## Reading a trap's emission rate from photocurrent decays

**Model.** In a C-doped semi-insulating GaN buffer, a light pulse ending at $t=0$ leaves a density $n_{t0}$ of carriers on one trap level. They are emitted at rate $e$ into one band, without retrapping. Free carriers have mobility $\mu$ and lifetime $\tau$ and obey $\dot n=e\,n_{t0}\exp(-et)-n/\tau$. For $e\tau\ll1$ and $t\gg\tau$, $n\approx\tau e\,n_{t0}\exp(-et)$. At fixed field, with a steady background $i_0$,

$$i(t)=i_0+K e\exp(-et),\qquad K\propto\mu\tau n_{t0}.$$

### Two gates

Scan the temperature and record $S=i(t_1)-i(t_2)$, with $t_2>t_1$. Let $K$ stay constant and $e$ rise with temperature.

**Predict:** does $S$ peak at $et_1$ below, at or above 1?

Setting $dS/de=0$ gives

$$(1-et_1)\exp(-et_1)=(1-et_2)\exp(-et_2).$$

The function $(1-y)\exp(-y)$ falls until $y=2$, then rises towards zero from below. Equal values therefore need $1<et_1<2<et_2$: the answer is above. As $t_2/t_1\to\infty$, the right side vanishes and $e\to1/t_1$.

$et_1$ is varied in the plot of the scaled signal $St_1/K$, with $K$ and $t_1$ held fixed and one curve for each gate ratio $t_2/t_1$. Every maximum lies to the right of $et_1=1$, and it moves towards that line as the ratio grows.

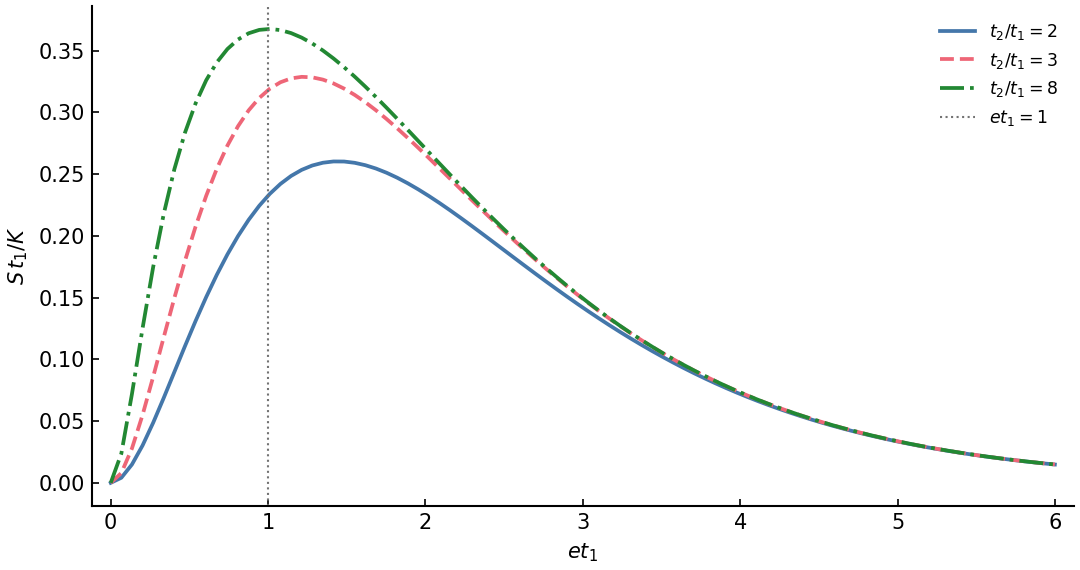

### Four gates

**Predict:** what survives in a ratio of two differences if $K$ changes with temperature?

Take $t_2-t_1=t_4-t_3$ and $s=t_3-t_1$. With $\Delta_1=i(t_1)-i(t_2)$ and $\Delta_2=i(t_3)-i(t_4)$, both $i_0$ and $Ke$ cancel:

$$\frac{\Delta_1}{\Delta_2}=\exp(es),\qquad e=\frac1s\ln\frac{\Delta_1}{\Delta_2}.$$

### The problem

These rounded readings, in nA, were made for this exercise.

| Temperature | 5 ms | 10 ms | 15 ms | 20 ms |
|---|---|---|---|---|
| $T_a$ = 340 K | 19.37 | 16.41 | 13.98 | 11.99 |
| $T_b$ = 360 K | 41.78 | 18.24 | 9.76 | 6.71 |

Independent standard errors are $\sigma_i$ = 0.01 nA per reading and $\sigma_T$ = 0.2 K per temperature; gate times are taken as error-free. Assume

$$e(T)=e_b\left(\frac{T}{T_b}\right)^2\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_b}\right)\right].$$

Find $e_a$, $e_b$ and the activation energy $E$.

**Predict:** which trace gives the larger relative error in $e$?

### Solution

To first order, the four readings contribute

$$\sigma_e=\frac{\sqrt2\,\sigma_i}{s}\sqrt{\frac1{\Delta_1^2}+\frac1{\Delta_2^2}}.$$

Hence $e_a$ = 39.7 ± 0.9 s⁻¹ and $e_b$ = 204.4 ± 0.5 s⁻¹. The cooler trace has the larger relative error.

Define $D=(1/T_a-1/T_b)/k_B$. Then

$$E=\frac1D\left[\ln\frac{e_b}{e_a}-2\ln\frac{T_b}{T_a}\right].$$

**Predict:** how does a temperature error enter? It acts through both $D$ and the $T^2$ factor. Differentiating $E$ gives

$$\sigma_E^2=\frac1{D^2}\sum_{j=a,b}\left[\left(\frac{\sigma_{e_j}}{e_j}\right)^2+\left(\frac2{T_j}+\frac{E}{k_BT_j^2}\right)^2\sigma_T^2\right].$$

The result is **$E$ = 0.804 ± 0.017 eV**.

### Return to two gates

Use the gates at 10 and 20 ms. The maximum condition gives $e$ times the earlier gate time as 1.45, so $e$ = 145 s⁻¹. If $K$ is constant, the inferred central values place the peak at 355.6 K. Substituting the reciprocal of the earlier gate time would understate this rate by the factor 1.45.